# Escape angle for 11.25 eV niobium atoms

Hi Thandiwe,

Set the cut-off in your escape routine at 35° from the surface normal. That holds for niobium atoms arriving from inside at 11.25 eV, with a flat surface barrier of 7.5 eV (a rough value for niobium).

To see where the number comes from, follow the blue atom, B, in the sketch below. Drop a vertical from each of its dots to the black surface line. The feet are evenly spaced all the way through, so the motion along the surface is untouched by the crossing. Only the vertical step shrinks. The barrier pulls straight back into the metal, so the whole 7.5 eV has to come out of the energy of the perpendicular motion.

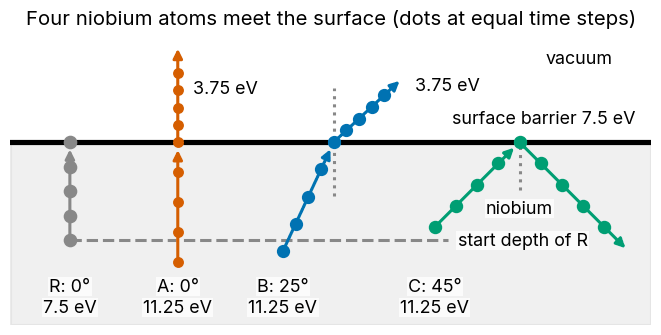

For B, that energy is $11.25\cos^2 25^\circ = 9.24$ eV. After the barrier, 1.74 eV of it is left. The sideways motion still holds its 2.01 eV, which gives the 3.75 eV written beside the outgoing arrow. With so little perpendicular speed left, the path bends away from the normal; a protractor on the blue arrow will tell you by how much.

The dashed line turns this into a test you can do by eye. Every atom is drawn from four time steps before it reaches the surface, so its starting depth measures its perpendicular speed. The grey atom, R, has exactly 7.5 eV, all of it perpendicular, and arrives with just enough to pay. Its starting depth is therefore the pass mark. Check on which side of the dashed line the first blue dot and the first green dot lie, and you have the fate of both atoms, although they carry the same total energy.

Your cut-off is the borderline case. Take the incoming path of A, keep its length, and tilt it until its first dot rises to the dashed line. The cosine of that tilt is R's starting depth divided by A's, which you can check with a ruler against the energies:

$$\cos\theta_c=\sqrt{\frac{7.5}{11.25}}=0.816,\qquad \theta_c\approx 35^\circ .$$

One consequence for your count: if the atoms inside move equally in all directions, the share of those hitting the surface that arrives within $\theta_c$ is $\sin^2\theta_c = 1-7.5/11.25 = 1/3$. So at one and a half times the barrier energy, two out of three arrivals are still sent back into the metal.

The angle depends on energy, so recompute $\theta_c$ for each energy bin.

Best,
Mateus